\section{Premises and conventions}

A system moves among finitely many states as a continuous-time Markov process, jumping from $x$ to $y\neq x$ at a time-independent rate $w(x,y)$. We assume that every state can be reached from every other. By the Perron--Frobenius theorem there is then a unique stationary distribution $P$, and $P(x)>0$ in every state. Detailed balance is not assumed unless stated.

Observables are functions of the state. The backward generator $L$ acts on an observable $g$, and the forward generator $L^\dagger$ acts on a distribution $p$:
\begin{equation}\label{eq:gen}
\begin{aligned}
(Lg)(x)&=\sum_y w(x,y)\,[g(y)-g(x)],\\
(L^\dagger p)(x)&=\sum_y\,[p(y)w(y,x)-p(x)w(x,y)].
\end{aligned}
\end{equation}
Write $(p|g)=\sum_x p(x)g(x)$. Exchanging $x$ and $y$ in the gain term shows that $(L^\dagger p|g)=(p|Lg)$. The distribution at time $t$ obeys the master equation $\partial_t p_t=L^\dagger p_t$, so $p_t=e^{tL^\dagger}p_0$.

Fix an observable $B$ and a time $t$. Start the system in state $x$ at an earlier time $s$, propagate the distribution to $t$, and move the exponential to the other side of the pairing. The conditional mean of $B$ at time $t$ is then the value at $x$ of
\begin{equation}\label{eq:g}
g_s=e^{(t-s)L}B,\qquad \partial_s g_s=-Lg_s .
\end{equation}
By the Markov property, the correlation of any observable $u$ at time $s$ with $B$ at time $t$ is
\begin{equation}\label{eq:corr}
\langle u(s)B(t)\rangle=(p_s|u\,g_s),
\end{equation}
where functions are multiplied state by state. Brackets without a subscript denote averages in the unperturbed process.

A weak field $f(t)$, bounded and piecewise continuous, now acts for $t>0$. We assume that the rates depend smoothly on its instantaneous value, $w^f=w+fw_1+O(f^2)$, and that neither $p_0$ nor the function $B$ depends on it. The generator becomes $L+fL_1+O(f^2)$, where $L_1$ and $L_1^\dagger$ are given by \eqref{eq:gen} with $w_1$ in place of $w$. The response function $R(t,s)$, for $t>s$, is defined by
\begin{equation}\label{eq:def}
\langle B(t)\rangle_f=\langle B(t)\rangle+\int_0^t R(t,s)f(s)\,ds+O(f^2),
\end{equation}
where the remainder refers to small field amplitude at fixed $t$.

\section{The first-order solution}

Write the perturbed distribution as $p_t+\delta p_t+O(f^2)$. The first-order terms of the master equation give
\begin{equation}\label{eq:first}
\partial_t\,\delta p_t=L^\dagger\delta p_t+f(t)\,L_1^\dagger p_t,\qquad \delta p_0=0 .
\end{equation}

\paragraph{Predict.} The last term injects a change of the distribution at each time $s$. Which generator carries that change from $s$ to $t$, the perturbed or the unperturbed one?

\paragraph{Answer.} The unperturbed one does, because the injected change is already of first order in $f$. The solution is
\begin{equation}
\delta p_t=\int_0^t e^{(t-s)L^\dagger}L_1^\dagger p_s\,f(s)\,ds .
\end{equation}
To verify it, differentiate with respect to $t$: the upper limit gives the source term of \eqref{eq:first}, and the exponential gives $L^\dagger\delta p_t$. Now pair $\delta p_t$ with $B$, move the exponential onto $B$, and compare with \eqref{eq:def}:
\begin{equation}\label{eq:basic}
R(t,s)=(L_1^\dagger p_s|g_s)=(p_s|L_1g_s).
\end{equation}
In the first form $L_1$ acts through its adjoint on the distribution, and in the second it acts on the observable. Each form leads to one response formula.

\section{The Agarwal formula}

Let the system start in its stationary state, so that $p_s=P$. Then $R=(L_1^\dagger P|g_s)$ depends on the times through the delay $\tau=t-s$.

\paragraph{Predict.} A correlation has the form \eqref{eq:corr}, with the distribution standing as a weight. What must be done to $(L_1^\dagger P|g_s)$ to give it that form?

\paragraph{Answer.} Multiply and divide each term of the sum by $P(x)$, which is allowed because $P(x)>0$. This gives the Agarwal formula,
\begin{equation}\label{eq:agarwal}
R(\tau)=\langle A(s)B(s+\tau)\rangle,\qquad A(x)=\frac{(L_1^\dagger P)(x)}{P(x)} .
\end{equation}
The response is a correlation of the unperturbed stationary process, with or without detailed balance. The observable $A$ has zero mean, since $\langle A\rangle=(P|L_1 1)$ and $L_1$ annihilates constants. Adding a constant to $B$ therefore leaves the response unchanged. The definition of $A$ contains $P$; the next formula uses an observable built from the rates instead.

\section{A potential perturbation}

Let the field change the energy of state $x$ by $-fV(x)$. We assume that every allowed jump has an allowed reverse, and that every jump which changes $V$ exchanges energy with a bath at inverse temperature $\beta=1/(k_BT)$. Jumps that leave $V$ unchanged may be driven by baths at other temperatures, and nonconservative forces may act on any jump.

We also assume local detailed balance: the logarithm of the ratio of a rate to its reverse is the entropy that the jump gives to the bath, divided by $k_B$. In the field, the jump $x\to y$ releases the extra energy $f[V(y)-V(x)]$, so
\begin{equation}\label{eq:ldb}
\frac{w^f(x,y)}{w^f(y,x)}=\frac{w(x,y)}{w(y,x)}\,e^{\beta f[V(y)-V(x)]} .
\end{equation}

\paragraph{Predict.} Does this condition determine $w_1$?

\paragraph{Answer.} It does not, because a factor common to the two rates cancels from their ratio. Taking the logarithm of \eqref{eq:ldb} to first order fixes the antisymmetric part of $w_1/w$ and leaves its symmetric part free:
\begin{equation}\label{eq:split}
w_1(x,y)=w(x,y)\Big\{\frac{\beta}{2}[V(y)-V(x)]+\psi(x,y)\Big\},
\end{equation}
with any $\psi(x,y)=\psi(y,x)$. We take as a further premise the symmetric split, $\psi=0$. It is realised by the rates $w^f(x,y)=w(x,y)\,e^{\beta f[V(y)-V(x)]/2}$, in which a jump and its reverse each carry half of the exponent. Then
\begin{equation}\label{eq:L1}
(L_1g)(x)=\frac{\beta}{2}\sum_y w(x,y)\,[V(y)-V(x)]\,[g(y)-g(x)] .
\end{equation}

\paragraph{Predict.} The sum contains a product of two differences, while $L$ contains a single difference. Can you write $L_1g$ using $L$ applied to $V$, to $g$ and to $Vg$?

\paragraph{Answer.} Let $\Delta$ denote the value at $y$ minus the value at $x$. Multiplying out gives
\begin{equation}
\Delta V\,\Delta g=\Delta(Vg)-V(x)\,\Delta g-g(x)\,\Delta V .
\end{equation}
Multiply by $w(x,y)$ and sum over $y$:
\begin{equation}\label{eq:product}
L_1g=\frac{\beta}{2}\,\big[L(Vg)-V\,Lg-g\,LV\big].
\end{equation}
Inserting this in the second form of \eqref{eq:basic} yields
\begin{equation}\label{eq:three}
R(t,s)=\frac{\beta}{2}\Big[(p_s|L(Vg_s))-(p_s|V\,Lg_s)-(p_s|g_s\,LV)\Big].
\end{equation}

\paragraph{Predict.} Two of these three terms together form a time derivative of $\langle V(s)B(t)\rangle$. Which two are they, and with respect to which time is the derivative taken?

\paragraph{Answer.} They are the first two, and the time is $s$. In $\langle V(s)B(t)\rangle=(p_s|Vg_s)$ both $p_s$ and $g_s$ depend on $s$. The master equation and \eqref{eq:g} give
\begin{equation}
\begin{aligned}
\partial_s\langle V(s)B(t)\rangle&=(L^\dagger p_s|Vg_s)-(p_s|V\,Lg_s)\\
&=(p_s|L(Vg_s))-(p_s|V\,Lg_s).
\end{aligned}
\end{equation}
By \eqref{eq:corr}, the last pairing in \eqref{eq:three} is the correlation of the observable $LV$ with $B$. Hence
\begin{equation}\label{eq:main}
R(t,s)=\frac{\beta}{2}\Big[\partial_s\langle V(s)B(t)\rangle-\langle (LV)(s)\,B(t)\rangle\Big].
\end{equation}
By \eqref{eq:gen}, $(LV)(x)$ is the expected rate of change of $V$ when the system is in state $x$. Stationarity was not used, so \eqref{eq:main} holds for any initial distribution.

As a check of the relative sign, set $B=1$, which cannot respond. The bracket becomes $\partial_s\langle V(s)\rangle-\langle(LV)(s)\rangle$, and this vanishes by the master equation.

\section{Time reversal and detailed balance}

Return to the stationary state and write $K(\tau)=\langle V(s)B(s+\tau)\rangle$. At fixed $t$ we have $\partial_sK=-dK/d\tau$. Define an operator $L^*$ by
\begin{equation}\label{eq:star}
P\,L^*u=L^\dagger(Pu).
\end{equation}
Stationarity means $P(x)\sum_y w(x,y)=\sum_y P(y)w(y,x)$. Using this in the loss term of $L^\dagger(Pu)$ gives
\begin{equation}
(L^*u)(x)=\sum_y w^*(x,y)\,[u(y)-u(x)],\qquad w^*(x,y)=\frac{P(y)w(y,x)}{P(x)} .
\end{equation}
The stationary flux from $x$ to $y$ under the rates $w^*$ equals the original flux from $y$ to $x$. Thus $L^*$ generates the time-reversed process.

\paragraph{Predict.} For the symmetric split, \eqref{eq:agarwal} and \eqref{eq:main} describe the same response. How must $A$ be expressed through $LV$ and $L^*V$?

\paragraph{Answer.} Pair \eqref{eq:product} with $P$. The first term vanishes because $L^\dagger P=0$. In the second, $(P|V\,Lg)=(L^\dagger(PV)|g)=(P\,L^*V|g)$. The left side is $(L_1^\dagger P|g)=(PA|g)$, and since $g$ is arbitrary,
\begin{equation}\label{eq:A}
A=-\frac{\beta}{2}\,(L^*V+LV).
\end{equation}
The same transfer of $L$ to the other side of the pairing gives
\begin{equation}\label{eq:dK}
\partial_sK=-(P|V\,Lg_s)=-\langle(L^*V)(s)\,B(t)\rangle .
\end{equation}
The two terms of \eqref{eq:A} therefore reproduce the two terms of \eqref{eq:main}, one by one. Subtracting $\beta$ times \eqref{eq:dK} from the response leaves
\begin{equation}\label{eq:excess}
R-\beta\,\partial_sK=\frac{\beta}{2}\,\big\langle(L^*V-LV)(s)\,B(t)\big\rangle .
\end{equation}

\paragraph{Predict.} Now impose detailed balance, $P(x)w(x,y)=P(y)w(y,x)$. Do the two terms of \eqref{eq:main} cancel or add?

\paragraph{Answer.} They add. Detailed balance says $w^*=w$, that is, $L^*=L$. By \eqref{eq:dK} the term $-\langle(LV)(s)B(t)\rangle$ then equals $\partial_sK$, and \eqref{eq:A} becomes $A=-\beta LV$. Both formulas reduce to the fluctuation-dissipation theorem,
\begin{equation}\label{eq:fdt}
R(\tau)=\beta\,\partial_s\langle V(s)B(t)\rangle=-\beta\,\frac{dK}{d\tau},\qquad \tau>0 .
\end{equation}

\paragraph{Predict.} Does \eqref{eq:fdt} depend on the choice $\psi=0$?

\paragraph{Answer.} It does not. By \eqref{eq:basic} and \eqref{eq:split}, a nonzero $\psi$ adds to the stationary response the term
\begin{equation}
\sum_{x,y}P(x)w(x,y)\psi(x,y)\,[g_s(y)-g_s(x)]=\sum_{x,y}J(x,y)\,\psi(x,y)\,g_s(y),
\end{equation}
where $J(x,y)=P(x)w(x,y)-P(y)w(y,x)$ is the stationary current. The right side follows by exchanging $x$ and $y$ in the part containing $g_s(x)$. Under detailed balance $J=0$, so the added term vanishes for every split. With currents present, the symmetric split remains a premise of \eqref{eq:main}, whereas \eqref{eq:agarwal} holds for any $w_1$.

\section{Continuous variables}

Let the state be a vector $q$ obeying the Langevin equation
\begin{equation}
\dot q=F(q)+f(t)\,h(q)+\xi(t),\qquad \langle\xi_i(t)\xi_j(t')\rangle=2D_{ij}\,\delta(t-t').
\end{equation}
The noise is Gaussian with zero mean, and $D$ is constant, symmetric and positive definite. We assume that a positive stationary density $P$ exists, that the expansion \eqref{eq:def} holds, and that boundary terms vanish on integration by parts. The pairing becomes an integral. The Fokker--Planck operator $L^\dagger$ and the other generators are
\begin{equation}
\begin{aligned}
L^\dagger p&=-\nabla\cdot(Fp-D\nabla p), & L_1^\dagger p&=-\nabla\cdot(hp),\\
Lg&=F\cdot\nabla g+\sum_{i,j}D_{ij}\,\partial_i\partial_jg, & L_1g&=h\cdot\nabla g .
\end{aligned}
\end{equation}
The derivations of \eqref{eq:basic} and \eqref{eq:agarwal} used the Markov property, the pairing and $P>0$, so they carry over. The derivation of \eqref{eq:main} used \eqref{eq:product} in addition.

\paragraph{Predict.} For which added drift $h$ is \eqref{eq:product} true?

\paragraph{Answer.} In $L(Vg)-V\,Lg-g\,LV$ the terms with $F$ cancel by the product rule. The second derivatives leave the cross term $2\,(D\nabla V)\cdot\nabla g$. Hence \eqref{eq:product}, and with it \eqref{eq:main}, holds when
\begin{equation}\label{eq:einstein}
h=\beta D\nabla V .
\end{equation}

To find $L^*$, introduce the stationary current $j=FP-D\nabla P$, which has zero divergence. Then $L^\dagger(Pu)=-j\cdot\nabla u+\nabla\cdot(PD\nabla u)$. Expanding the divergence and substituting $D\nabla P=FP-j$ turns \eqref{eq:star} into
\begin{equation}\label{eq:stardiff}
L^*u=Lu-\frac{2}{P}\,j\cdot\nabla u .
\end{equation}
Detailed balance, $L^*=L$, now means $j=0$, and \eqref{eq:fdt} follows from \eqref{eq:excess} as before.

\section{Two RC circuits at different temperatures}

Each of two nodes is connected to ground by a capacitor $C_0$ in parallel with a resistor $r$. A capacitor $C_c>0$ joins the nodes. Resistor $i$ is held at temperature $T_i$ and supplies an independent, classical Johnson--Nyquist noise current $\xi_i$. The noise matrix $D$ is therefore diagonal, with entries $D_i=k_BT_i/r$. A voltage source $f(t)$ in series with resistor 1 makes the current into node 1 through that branch $(f-v_1)/r+\xi_1$, where $v_i$ is the potential of node $i$.

The node charges are $q_1=C_0v_1+C_c(v_1-v_2)$ and $q_2=C_0v_2+C_c(v_2-v_1)$, or $q=\mathsf{C}v$. The capacitance matrix $\mathsf{C}$ has the eigenvalue $C_0$ for the vector $(1,1)$ and $C_0+2C_c$ for $(1,-1)$. Charge conservation at the nodes gives
\begin{equation}\label{eq:circuit}
\dot q=-Mq+\frac{f}{r}\begin{pmatrix}1\\0\end{pmatrix}+\xi,\qquad M=\frac{\mathsf{C}^{-1}}{r}=\begin{pmatrix}a&b\\b&a\end{pmatrix},
\end{equation}
with
\begin{equation}\label{eq:ab}
a+b=\frac{1}{rC_0},\qquad a-b=\frac{1}{r(C_0+2C_c)},\qquad \frac{b}{a}=\frac{C_c}{C_0+C_c} .
\end{equation}
The stored energy is $U=\frac12\,q\cdot\mathsf{C}^{-1}q$, so $v_1-f=\partial(U-fq_1)/\partial q_1$. The source is thus a potential perturbation with $V=q_1$. We observe the same charge, $B=q_1$, in the stationary state.

\paragraph{Predict.} There are two temperatures. Which $\beta$ belongs in \eqref{eq:main}?

\paragraph{Answer.} Here $h=(1/r,0)$ and $D\nabla V=(k_BT_1/r,0)$. Condition \eqref{eq:einstein} holds with $\beta=\beta_1=1/(k_BT_1)$, whatever the value of $T_2$. The relevant temperature is that of the resistor in series with the source.

\subsection*{The response, directly and from the Agarwal formula}

Averaging \eqref{eq:circuit} removes the noise. Without the source, the mean charges evolve with the matrix
\begin{equation}
E(\tau)=e^{-M\tau}=e^{-a\tau}\begin{pmatrix}\cosh b\tau&-\sinh b\tau\\-\sinh b\tau&\cosh b\tau\end{pmatrix}.
\end{equation}
The source adds the charge $f(s)\,ds/r$ to node 1 during $ds$, so
\begin{equation}\label{eq:direct}
R(\tau)=\frac{E_{11}(\tau)}{r}=\frac{e^{-a\tau}}{r}\cosh b\tau .
\end{equation}

The equation of motion is linear, the noise is Gaussian, and both eigenvalues of $M$ are positive. Hence $P$ is a Gaussian with zero mean. Its covariance $\Sigma$ follows from the stationarity conditions $\langle L(q_iq_j)\rangle=0$, which read $M\Sigma+\Sigma M=2D$. The three independent components are
\begin{equation}
a\Sigma_{11}+b\Sigma_{12}=D_1,\quad a\Sigma_{22}+b\Sigma_{12}=D_2,\quad 2a\Sigma_{12}+b(\Sigma_{11}+\Sigma_{22})=0 .
\end{equation}
Solve the first two for the diagonal elements and insert them in the third:
\begin{equation}
\Sigma_{ii}=\frac{D_i-b\Sigma_{12}}{a},\qquad \Sigma_{12}=-\frac{b\,(D_1+D_2)}{2(a^2-b^2)} .
\end{equation}
Multiplying by $M$ gives
\begin{equation}\label{eq:MS}
M\Sigma=\begin{pmatrix}D_1&-\omega\\ \omega&D_2\end{pmatrix},\qquad \omega=\frac{b\,(D_1-D_2)}{2a},
\end{equation}
and $\Sigma M$ is the transpose of this matrix.

Put $z=\Sigma^{-1}q$, so that $\nabla P=-zP$. The stationary current is then $j=-(M\Sigma-D)zP=\omega\,(z_2,-z_1)P$. Detailed balance is therefore equivalent to $\omega=0$, that is, to $T_1=T_2$.

The conditional mean of $q(t)$ is $E(\tau)q(s)$, which gives $\langle q_i(t)q_j(s)\rangle=(E\Sigma)_{ij}$ and $\langle q_i(t)z_j(s)\rangle=E_{ij}$. The Agarwal observable is $A=-(\partial_1P)/(rP)=z_1/r$. Formula \eqref{eq:agarwal} thus yields $R=E_{11}/r$, in agreement with \eqref{eq:direct}.

\subsection*{The two terms of the potential formula}

Write \eqref{eq:main} as $R=(X+Y)/2$, with $X=\beta_1\,\partial_sK$ and $Y=-\beta_1\langle(LV)(s)B(t)\rangle$. Thus $X$ is what the equilibrium formula \eqref{eq:fdt} would give at temperature $T_1$.

\paragraph{Predict.} The response \eqref{eq:direct} contains no temperature, but $\Sigma$ contains both. How must $T_2$ enter $X$ and $Y$?

\paragraph{Answer.} It must enter with opposite signs. From $K=(E\Sigma)_{11}$ we get $X=\beta_1(EM\Sigma)_{11}$. From $LV=-(Mq)_1$ we get $Y=\beta_1(E\Sigma M)_{11}$. The two differ in the order of $M$ and $\Sigma$, which by \eqref{eq:MS} reverses the sign of $\omega$. With $\beta_1D_1=1/r$,
\begin{equation}\label{eq:XY}
\begin{aligned}
X&=\frac{e^{-a\tau}}{r}\,(\cosh b\tau+\eta\sinh b\tau),\\
Y&=\frac{e^{-a\tau}}{r}\,(\cosh b\tau-\eta\sinh b\tau),
\end{aligned}
\qquad
\eta=-\frac{\omega}{D_1}=\frac{b}{2a}\Big(\frac{T_2}{T_1}-1\Big).
\end{equation}
Their mean is \eqref{eq:direct}, while $X/R=1+\eta\tanh b\tau$. Equations \eqref{eq:excess} and \eqref{eq:stardiff} give the same difference from the current: $R-X=-\beta_1\omega E_{12}=-(\eta/r)\,e^{-a\tau}\sinh b\tau$. At equal temperatures $\eta=0$ and $X=Y=R$.

\subsection*{Numerical illustration}

Take a model circuit with the assumed values $r=10\,\mathrm{M}\Omega$, $C_0=400\,\mathrm{pF}$ and $C_c=600\,\mathrm{pF}$, held at $T_1=100\,\mathrm{K}$ and $T_2=350\,\mathrm{K}$. Equations \eqref{eq:ab} and \eqref{eq:XY} give $1/a=6.40\,\mathrm{ms}$, $1/b=10.7\,\mathrm{ms}$ and $\eta=0.750$.

\paragraph{Predict.} Resistor 2 is the hotter one. Does the equilibrium formula at $T_1$ overestimate or underestimate the response?

\paragraph{Answer.} It overestimates it, because $\eta>0$ makes $X>R>Y$ for every $\tau>0$. These three functions are conductances, so the table lists them multiplied by $r$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\tau$ (ms) & $rR$ & $rX$ & $rY$ & $r(X+Y)/2$ & $X/R$\\
\hline
1 & 0.8591 & 0.9193 & 0.7989 & 0.8591 & 1.07\\
5 & 0.5091 & 0.6760 & 0.3421 & 0.5091 & 1.33\\
10 & 0.3087 & 0.4786 & 0.1387 & 0.3087 & 1.55\\
20 & 0.1466 & 0.2515 & 0.0417 & 0.1466 & 1.72\\
\hline
\end{tabular}
\end{center}

The ratio $X/R$ rises from 1 at zero delay towards $1+\eta=1.75$ at long delay.

How far does each of the two terms lie from the true response as the delay grows? The plot shows $rX$, $rR$ and $rY$ against $\tau$ for the same circuit, held at $T_1=100\,\mathrm{K}$ and $T_2=350\,\mathrm{K}$. All three start at 1, after which $rX$ lies above $rR$ and $rY$ below it by the same amount, $\eta\,e^{-a\tau}\sinh b\tau$, so the temperatures drop out of their mean at every delay.

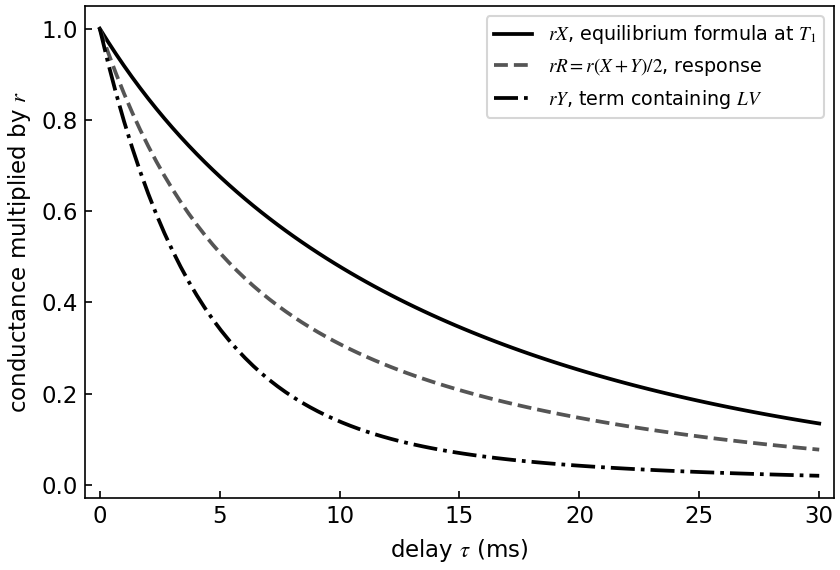

Finally, integrate over all delays to obtain the mean charge per volt produced by a constant source. The integrals of $e^{-a\tau}\cosh b\tau$ and $e^{-a\tau}\sinh b\tau$ are $a/(a^2-b^2)$ and $b/(a^2-b^2)$, and \eqref{eq:ab} gives $a/(a^2-b^2)=r(C_0+C_c)$. Therefore
\begin{equation}
\begin{aligned}
\int_0^\infty X\,d\tau&=(C_0+C_c)\Big(1+\frac{\eta b}{a}\Big)=1.45\,\mathrm{nF},\\
\int_0^\infty Y\,d\tau&=(C_0+C_c)\Big(1-\frac{\eta b}{a}\Big)=0.55\,\mathrm{nF}.
\end{aligned}
\end{equation}
The first integral equals $\beta_1\Sigma_{11}$, the capacitance that the equilibrium formula would infer from the charge fluctuations. The mean of the two is $C_0+C_c=1.00\,\mathrm{nF}$. This is the circuit's static response: with a constant source no mean current flows through either resistor at long times, so $\langle v_1\rangle_f=f$, $\langle v_2\rangle_f=0$ and $\langle q_1\rangle_f=(C_0+C_c)f$.